Dear colleague,

In the two-band model of a topological Kondo insulator the surface Dirac cone has the velocity
\begin{equation}\label{eq:result}
\hbar v=2Va\,\frac{\sqrt{t_ct_f}}{t_c+t_f},
\end{equation}
and its states carry conduction ($c$) and $f$ weight in the ratio $t_f:t_c$. Here $a$ is the lattice constant, $t_c$ and $t_f$ are the quasiparticle hopping amplitudes, and $V$ is the hybridisation. I derive this for you twice, first by constructing the wave function of a half crystal and then by locating the zeros of a Green function of the infinite crystal. I then put in the quasiparticle weight $Z$ and set out what each route assumes.

\section*{The model}

Take a simple cubic lattice with an even-parity $c$ doublet and an odd-parity $f$ doublet on each site. The Pauli matrices $\sigma_i$ act on the doublet index, the pseudospin. In the $(c,f)$ basis,
\begin{equation}\label{eq:H}
H=\begin{pmatrix}t_ce_{\mathbf k}&V\boldsymbol\sigma\cdot\mathbf s_{\mathbf k}\\ V\boldsymbol\sigma\cdot\mathbf s_{\mathbf k}&-t_fe_{\mathbf k}\end{pmatrix},\qquad e_{\mathbf k}=m-2\sum_i\cos k_ia,
\end{equation}
where $\mathbf s_{\mathbf k}$ has the components $\sin k_ia$ and $t_c,t_f,V>0$. Two bands $E_c-2t_c\sum_i\cos k_ia$ and $E_f+2t_f\sum_i\cos k_ia$ take this form when energies are measured from $E_D$, with
\begin{equation}\label{eq:levels}
m=\frac{E_c-E_f}{t_c+t_f},\qquad E_D=\frac{t_fE_c+t_cE_f}{t_c+t_f}.
\end{equation}
I take $2<m<6$. Then $e_{\mathbf k}$ is negative at the zone centre and positive at the other seven time-reversal-invariant momenta. The model has inversion and time-reversal symmetry, so with the lower bands filled it is a strong topological insulator by the Fu--Kane parity criterion.

The half crystal consists of the planes $z=na$ with $n\ge1$. Its couplings are those of the bulk, and the wave function vanishes at $n=0$. The momentum $\mathbf k_\parallel=(k_x,k_y)$ is conserved. I write $q=k_za$ and $(\sin k_xa,\sin k_ya)=s(\cos\phi,\sin\phi)$ with $s\ge0$, and define
\begin{equation}
M=m-2\cos k_xa-2\cos k_ya,\qquad g=\frac{V}{\sqrt{t_ct_f}},\qquad \rho=\frac{t_c-t_f}{t_c+t_f}.
\end{equation}

The matrices $\sigma_\parallel=\sigma_x\cos\phi+\sigma_y\sin\phi$ and $\sigma_\perp=\sigma_x\sin\phi-\sigma_y\cos\phi$ obey $\sigma_z=i\sigma_\parallel\sigma_\perp$. Let $\sigma_\perp\chi_\eta=\eta\chi_\eta$ with $\eta=\pm1$. Then
\begin{equation}
\boldsymbol\sigma\cdot\mathbf s_{\mathbf k}\,\chi_\eta=(\eta s+i\sin q)\,\eta\sigma_\parallel\chi_\eta.
\end{equation}
With the spinor $\chi_\eta$ for $c$ and $\eta\sigma_\parallel\chi_\eta$ for $f$, the Hamiltonian therefore splits into two blocks,
\begin{equation}\label{eq:block}
H_\eta(q)=\begin{pmatrix}t_ce&V(\eta s-i\sin q)\\ V(\eta s+i\sin q)&-t_fe\end{pmatrix},\qquad e=M-2\cos q.
\end{equation}
Since $e_{\mathbf k}$ and $\mathbf s_{\mathbf k}$ do not vanish together, $\det H_\eta<0$, so one band lies above zero and one below. By the gap I mean the interval between them at the given $\mathbf k_\parallel$. Equation~\eqref{eq:block} is the common starting point of the two derivations.

\section*{First route: the wave function of the half crystal}

In real space $e$ and $i\sin q$ become the difference operators
\begin{equation}
(\hat eF)_n=MF_n-F_{n+1}-F_{n-1},\qquad (KF)_n=\tfrac12(F_{n+1}-F_{n-1}),
\end{equation}
as their action on $F_n=e^{iqn}$ shows. I look for a state with the same orbital composition on every plane, $\psi_n=F_n\,(u_c,u_f)^T$, where $F_0=0$ and $F_n$ decays at large $n$. The two rows of the Schr\"odinger equation read
\begin{align}
t_cu_c\,\hat eF-Vu_f\,KF+(\eta Vs\,u_f-Eu_c)F&=0,\label{eq:row1}\\
-t_fu_f\,\hat eF+Vu_c\,KF+(\eta Vs\,u_c-Eu_f)F&=0.\label{eq:row2}
\end{align}
Multiply the first by $u_c$ and the second by $u_f$, and add. The terms in $KF$ cancel:
\begin{equation}\label{eq:sum}
(t_cu_c^2-t_fu_f^2)\,\hat eF+\left[2\eta Vs\,u_cu_f-E(u_c^2+u_f^2)\right]F=0.
\end{equation}
If the first coefficient were nonzero, $F$ would be an eigenvector of $\hat e$. The recurrence for such an eigenvector has characteristic roots $\lambda$ and $1/\lambda$, and its solution with $F_0=0$ is proportional to $(\lambda^n-\lambda^{-n})/(\lambda-\lambda^{-1})$, which does not decay. Both coefficients in \eqref{eq:sum} must therefore vanish. The first gives $t_cu_c^2=t_fu_f^2$, or, after normalisation,
\begin{equation}\label{eq:u}
u_c=\sqrt{\frac{t_f}{t_c+t_f}},\qquad u_f=\zeta\sqrt{\frac{t_c}{t_c+t_f}},\qquad \zeta=\pm1.
\end{equation}
The second gives
\begin{equation}\label{eq:Es}
E=2\eta Vs\,u_cu_f=\zeta\eta E_s,\qquad E_s=2Vs\,\frac{\sqrt{t_ct_f}}{t_c+t_f}.
\end{equation}

It remains to find a decaying envelope and the sign $\zeta$. With \eqref{eq:u} and \eqref{eq:Es}, equation~\eqref{eq:sum} holds identically, so \eqref{eq:row2} follows from \eqref{eq:row1}. Divide \eqref{eq:row1} by $t_cu_c$ and use $Vu_f/(t_cu_c)=\zeta g$ and $1-2u_c^2=\rho$. The result is
\begin{equation}\label{eq:rec}
\left(1+\frac{\zeta g}{2}\right)F_{n+1}-\mu F_n+\left(1-\frac{\zeta g}{2}\right)F_{n-1}=0,\qquad \mu=M+\zeta\eta g\rho s.
\end{equation}
In terms of its characteristic roots $\lambda_\pm$, the solution with $F_0=0$ is
\begin{equation}\label{eq:env}
F_n\propto\frac{\lambda_+^n-\lambda_-^n}{\lambda_+-\lambda_-},\qquad \lambda_+\lambda_-=\frac{2-\zeta g}{2+\zeta g},
\end{equation}
read as a limit when the roots coincide. It decays if and only if both roots lie inside the unit circle. For $\zeta=-1$ their product exceeds one in modulus, except at $g=2$, where the recurrence forces $F=0$. Hence $\zeta=+1$.

The product now has modulus below one, so a complex pair of roots lies inside the circle. Of two real roots at least one lies inside. The other does too if and only if the characteristic polynomial is positive at both $\lambda=1$ and $\lambda=-1$, where its values are $2-\mu$ and $2+\mu$. For a complex pair these values are positive as well. The half crystal thus has the bound states
\begin{equation}\label{eq:branch}
E=\eta E_s\qquad\text{for}\qquad |M+\eta g\rho s|<2.
\end{equation}

At $\mathbf k_\parallel=0$ we have $s=0$ and $M=m-4$. The condition holds there, and by continuity in a neighbourhood, for both signs of $\eta$. At the other three time-reversal-invariant points of the surface zone $M$ is $m$ or $m+4$, and it fails. Near the centre $s=a|\mathbf k_\parallel|$ to first order, so $E=\pm\hbar v|\mathbf k_\parallel|$ with the velocity \eqref{eq:result}. The weights follow from \eqref{eq:u}:
\begin{equation}\label{eq:weights}
w_c=\frac{t_f}{t_c+t_f},\qquad w_f=\frac{t_c}{t_c+t_f},\qquad \hbar v=2Va\sqrt{w_cw_f}.
\end{equation}
The narrower band supplies the larger weight, and the velocity is proportional to the product of the two orbital amplitudes.

\section*{Second route: zeros of the bulk Green function}

Here I work in the infinite crystal and use no trial wave function. Write $\langle\cdots\rangle$ for the average over $q$ from $0$ to $2\pi$. For $E$ in the gap, the propagator across $n$ planes,
\begin{equation}
G_n(E)=\left\langle e^{iqn}\,[E-H_\eta(q)]^{-1}\right\rangle,
\end{equation}
decays with $|n|$. Removing the plane $n=0$ leaves two half crystals. Take a bound state of either one and continue it by zero to all other planes. It solves the equation of the infinite crystal everywhere except on the removed plane, so $((E-H)\psi)_n=\delta_{n0}\,x$ with some two-component vector $x$. Hence $\psi_n=G_nx$, and $\psi_0=0$ requires $G_0x=0$.

Conversely, a null vector $x$ of $G_0$ gives a decaying function $G_nx$ that vanishes at $n=0$. No coupling reaches across that plane, so the parts with $n>0$ and $n<0$ separately solve the two half-crystal problems. The surface levels of the two faces together are therefore the roots of
\begin{equation}\label{eq:det0}
\det G_0(E)=0,
\end{equation}
counted with the dimension of the null space.

To invert $E-H_\eta$, introduce
\begin{equation}
b=\frac{t_c+t_f}{2t_ct_f},\qquad \nu=M+\rho bE,\qquad y=\nu-2\cos q.
\end{equation}
The diagonal entries become $E-t_ce=t_c(bE-y)$ and $E+t_fe=t_f(bE+y)$. The determinant is $\det(E-H_\eta)=-t_ct_fP$, where
\begin{equation}\label{eq:P}
P=y^2+g^2\sin^2q+\Delta,\qquad \Delta=g^2s^2-b^2E^2.
\end{equation}
An energy lies in the gap if and only if $P>0$ for all $q$, since that places it between the two eigenvalues of $H_\eta(q)$. The inverse is
\begin{equation}
[E-H_\eta]^{-1}=-\frac{1}{t_ct_fP}\begin{pmatrix}t_f(bE+y)&V(\eta s-i\sin q)\\ V(\eta s+i\sin q)&t_c(bE-y)\end{pmatrix}.
\end{equation}
Because $P$ is even in $q$, the terms odd in $\sin q$ drop out of the average. With $I=\langle1/P\rangle>0$ and $J=\langle y/P\rangle$,
\begin{equation}\label{eq:G0}
G_0=-\frac{1}{t_ct_f}\begin{pmatrix}t_f(bEI+J)&\eta VsI\\ \eta VsI&t_c(bEI-J)\end{pmatrix},\qquad \det G_0=-\frac{J^2+\Delta I^2}{t_ct_f}.
\end{equation}

There is no root with $\Delta>0$. At $\Delta=0$ there is one if $J$ vanishes. In that case $P=|y-ig\sin q|^2$, and the substitution $\lambda=e^{iq}$ gives
\begin{equation}
J=\mathrm{Re}\left\langle\frac{1}{y-ig\sin q}\right\rangle=-\mathrm{Re}\oint_{|\lambda|=1}\frac{d\lambda}{2\pi i\,Q(\lambda)},
\end{equation}
with the quadratic polynomial
\begin{equation}
Q(\lambda)=-\lambda\,(y-ig\sin q)=\left(1+\frac g2\right)\lambda^2-\nu\lambda+1-\frac g2.
\end{equation}
As $q$ runs through its period, $y-ig\sin q=\nu-(2\cos q+ig\sin q)$ goes once anticlockwise round an ellipse centred at $\nu$. For $|\nu|<2$ the ellipse encloses the origin without touching it, so $P>0$ and $Q$ winds twice about zero. By the argument principle both zeros of $Q$ lie inside the unit circle. The contour can then be pushed to infinity, where $1/Q$ falls as $\lambda^{-2}$, and $J=0$. For $|\nu|>2$ the function $y$ keeps one sign and $J\ne0$. At $|\nu|=2$, $P$ vanishes at $q=0$ or $\pi$, so the level meets a bulk band.

The condition $\Delta=0$ thus yields the roots
\begin{equation}\label{eq:roots}
E=\pm\frac{gs}{b}=\pm2Vs\,\frac{\sqrt{t_ct_f}}{t_c+t_f}\qquad\text{for}\qquad |M\pm g\rho s|<2.
\end{equation}
Near the zone centre both inequalities hold, and these are then all the roots. To see this, note that $dG_0/dE=-\langle[E-H_\eta]^{-2}\rangle$ is negative definite in the gap. Each of the two eigenvalues of the Hermitian matrix $G_0$ therefore decreases strictly and passes through zero at most once. Equation~\eqref{eq:roots} supplies two zeros, which merge into a double one at $s=0$.

To share the levels between the faces, use $\tau_z=\mathrm{diag}(1,-1)$, for which $\tau_zH_\eta(q)\tau_z=H_{-\eta}(-q)$. The reflection $n\to-n$, combined with $\tau_z$, takes a bound state of one face to a bound state of the other with the same energy and opposite $\eta$. The two blocks together contain each energy in \eqref{eq:roots} twice, so each face has each energy once. Each face carries one cone, and putting $s=a|\mathbf k_\parallel|$ in \eqref{eq:roots} gives \eqref{eq:result} again.

The weights can be had without the wave function. Raise $E_f$ by $\delta$ on every plane. By \eqref{eq:levels}, $m$ changes by $-\delta/(t_c+t_f)$ and $E_D$ by $t_c\delta/(t_c+t_f)$. The energies \eqref{eq:roots} are measured from $E_D$ and do not contain $m$, so the surface levels move with $E_D$. The derivative of the Hamiltonian with respect to $E_f$ is the projector on the $f$ orbitals. The Hellmann--Feynman theorem then gives
\begin{equation}
w_f=\frac{\partial E_D}{\partial E_f}=\frac{t_c}{t_c+t_f},\qquad w_c=1-w_f,
\end{equation}
in agreement with \eqref{eq:weights}.

\section*{Dependence on the quasiparticle weight}

Let the interaction act through an $f$ self-energy that is local, independent of pseudospin and the same on every plane. I take it to be real and linear in the energy $\omega$, measured from the chemical potential, over the range of the cone:
\begin{equation}\label{eq:Sigma}
\Sigma(\omega)=\Sigma(0)+(1-1/Z)\,\omega,\qquad 0<Z\le1.
\end{equation}
Denote the bare hopping, hybridisation and $f$ band by $t_{f0}$, $V_0$ and $\epsilon_{f0}(\mathbf k)$. The $ff$ entry of the inverse Green function is $\omega/Z-\epsilon_{f0}-\Sigma(0)$. Multiplying the $f$ row and the $f$ column by $\sqrt Z$ restores the coefficient one in front of $\omega$ and produces \eqref{eq:H} with
\begin{equation}
t_f=Zt_{f0},\qquad V=\sqrt Z\,V_0.
\end{equation}
The renormalised $f$ level enters through $m$ and $E_D$, neither of which appears in the velocity. As long as $2<m<6$,
\begin{equation}\label{eq:vZ}
\hbar v(Z)=2V_0a\,\frac{Z\sqrt{t_ct_{f0}}}{t_c+Zt_{f0}}=2ZV_0a\sqrt{\frac{t_{f0}}{t_c}}\;w_f,\qquad \frac{d\ln v}{d\ln Z}=w_f.
\end{equation}
For $Zt_{f0}\ll t_c$ the weight $w_f$ tends to one and $v$ is proportional to $Z$. One factor $\sqrt Z$ comes from the hybridisation and the other from the $c$ amplitude $\sqrt{w_c}$. The velocity falls short of this linear law by the fraction $w_c$.

The weights in your electron spectral function follow on undoing the rescaling, which multiplies the $f$ part of the quasiparticle Green function by $Z$. Summed over planes, the surface pole has residue $w_c$ in the $c$ channel and $Zw_f$ in the $f$ channel. Their ratio is $t_{f0}:t_c$, independent of $Z$, and their sum is
\begin{equation}\label{eq:R}
R=w_c+Zw_f=\frac{Z(t_c+t_{f0})}{t_c+Zt_{f0}}=\frac{v(Z)}{v(1)}.
\end{equation}
The cone is thus slowed by the same factor by which its pole loses weight.

The parameter $g=V_0/\sqrt{t_ct_{f0}}$ does not contain $Z$. For $(m-4)^2<4-g^2$ the roots $\lambda_\pm$ at the Dirac point are complex, and by \eqref{eq:env} the amplitude oscillates under an envelope $e^{-na/\ell}$ with
\begin{equation}\label{eq:ell}
\ell=\frac{2a}{\ln[(2+g)/(2-g)]}.
\end{equation}
Within that range of $m$, a change of $Z$ alters the velocity and leaves this depth as it is.

For numbers I use a model cubic Kondo insulator with the assumed parameters $a=4$~\AA, $t_c=500$~meV, $t_{f0}=20$~meV and $V_0=100$~meV. I hold $m$ at the assumed value $4$ and assume $Z=0.1$ or $0.2$, with $Z=1$ for reference. The results belong to this model and not to a particular compound. They are $g=1$, $\ell=7.28$~\AA\ and the following.

\begin{center}
\begin{tabular}{ccccc}
$Z$ & $w_c$ (\%) & $R$ & $\hbar v$ (meV\,\AA) & $v$ (km/s)\\ \hline
0.1 & 0.398 & 0.104 & 15.9 & 2.42\\
0.2 & 0.794 & 0.206 & 31.7 & 4.82\\
1 & 3.85 & 1 & 154 & 23.4
\end{tabular}
\end{center}

Doubling $Z$ between the first two rows multiplies $v$ by 1.992. For $Z=0.1$ and $(k_xa,k_ya)=(0.3,0.2)$, diagonalising \eqref{eq:H} on a slab of sixteen planes gives a lowest positive level of 1.419~meV, and \eqref{eq:Es} gives 1.419~meV. Along $k_y=0$ with $m=4$, the upper branch reaches the limit of \eqref{eq:branch} and joins the bulk band where $\tan k_xa=2/(g\rho)$. For the same $Z$ this is at $k_x=0.278$~\AA$^{-1}$.

The upper surface branch $E_s$ leaves the Dirac point along the straight line $\hbar vk_x$ and then bends below it, following $\sin k_xa$. The figure shows both along $k_y=0$ for $Z=0.1$ and $m=4$, with energies measured from $E_D$, together with the bottom of the upper bulk band at each $k_x$. The branch stays inside the gap until it touches this edge at $k_xa=1.11$, the right end of the plot.

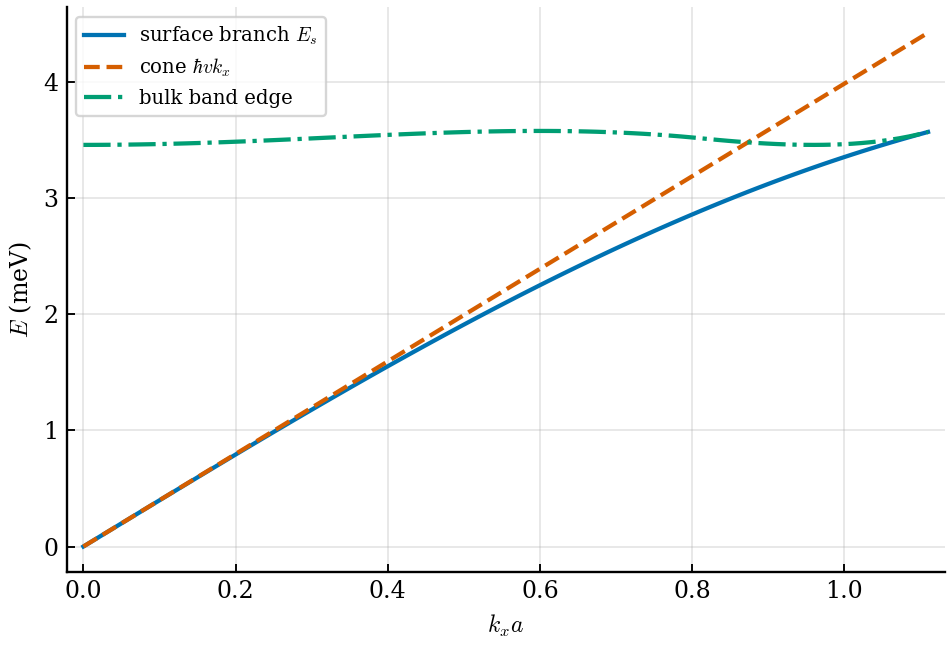

\section*{What each route assumes}

Both routes rest on the quadratic Hamiltonian \eqref{eq:H}, whose two bands have the same momentum dependence and opposite signs. In the first route this puts the same operator $\hat e$ in both rows and makes the ratio $u_f/u_c$ real. In the second it makes $P$ a sum of two squares and a term independent of $q$. Both take the couplings to connect nearest neighbours, so that one vanishing plane is the whole boundary condition. Both treat the (001) face as an abrupt cut, with no surface potential and with bulk parameters up to the outermost plane. Neither expands in $V$ or in $t_f/t_c$, and the expansion in $\mathbf k_\parallel$ enters at the last step, where $s$ is replaced by $a|\mathbf k_\parallel|$.

The first route assumes in addition that the state factorises into an envelope and a fixed orbital vector. The solution justifies this form by satisfying both rows on every plane. This route gives the depth profile, treats each branch separately and shows that the upper branch of the face $n\ge1$ has $\eta=+1$. It leaves open whether further bound states exist whose composition changes from plane to plane.

The second route assumes nothing about the shape of the state. It needs a translation-invariant crystal before the cut and an energy inside the gap, so that $G_0$ exists. Its count of levels needs $|M|+g|\rho|s<2$, and its division of them between the faces needs the reflection symmetry. Its weights need a level that is nondegenerate on its face, which holds for $s\ne0$. Under these conditions it closes the question left by the first route: the cone is the whole surface spectrum in the gap.

The dependence on $Z$ in \eqref{eq:vZ} and \eqref{eq:R} rests on one premise beyond those of either route, the self-energy \eqref{eq:Sigma} with the same $Z$ and $\Sigma(0)$ at the surface as in the bulk. The proportionality $v\propto Z$ requires $Zt_{f0}\ll t_c$ as well.

With best wishes